# Reading a barrier's width from its transmission

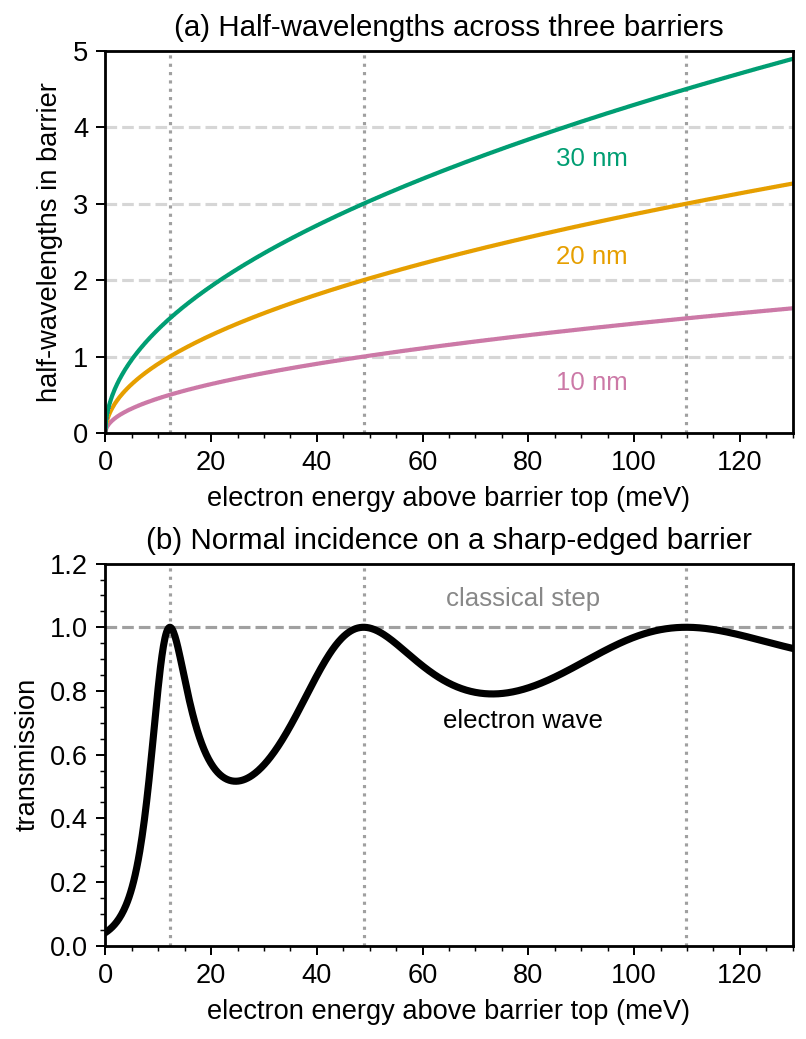

An electron in GaAs meets a flat AlGaAs barrier head-on, with enough energy to pass over the top. A classical particle would always cross, so the dashed line in panel (b) says nothing about the barrier's width. The black curve, calculated for an electron wave with sharp barrier edges, does contain the width, although panel (b) does not state it.

The information lies in the positions of the peaks. Each edge reflects part of the wave. When a whole number of half-wavelengths fits between the edges, the waves returning from inside the barrier cancel the reflection from the front edge, and transmission is complete. The dotted lines carry these peak energies up to panel (a), which counts the half-wavelengths for three possible widths.

Start with the middle line. All three coloured curves cross it at a whole number, so this peak, taken alone, allows all three widths. Now move to the left-hand line. Two of the curves cross it halfway between whole numbers, where a peak is impossible. Only one candidate survives, and the right-hand line confirms the choice. Its label is the width of the barrier in panel (b).

Whole numbers alone are not quite enough. A barrier twice as wide as the one you have found would hold 2, 4 and 6 half-wavelengths at the three lines. But it would also have peaks at 3 and 5, between the lines, where the black curve has only valleys. Neighbouring peaks must therefore differ by exactly *one* half-wavelength.

This rule gives the width without any list of candidates. At energy $E$ above the barrier top, the number of half-wavelengths in a width $d$ is

$$N=\frac{d\sqrt{2mE}}{\pi\hbar},$$

where $m$ is the electron's effective mass in the barrier. Setting the difference between two neighbouring peaks, at $E_1$ and the higher $E_2$, equal to one gives

$$d=\frac{\pi\hbar}{\sqrt{2m}}\,\frac{1}{\sqrt{E_2}-\sqrt{E_1}}\approx\frac{70\ \mathrm{nm}}{\sqrt{E_2}-\sqrt{E_1}}.$$

The last form uses $m=0.077$ electron masses, with the energies entered as numbers in meV. Read the two right-hand peaks from panel (b), take their square roots, and compare the result with the label you chose.

The valleys answer a different question. Midway between whole numbers, the transmission depends on how strongly the electron's speed changes at the edges:

$$T=\frac{4r^2}{(1+r^2)^2},$$

where $r$ is the speed outside the barrier divided by the speed inside. The width has dropped out. As the energy rises, $r$ comes closer to one, and the second valley is shallower than the first. Peak positions thus measure the width, while valley depths measure the mismatch at the edges.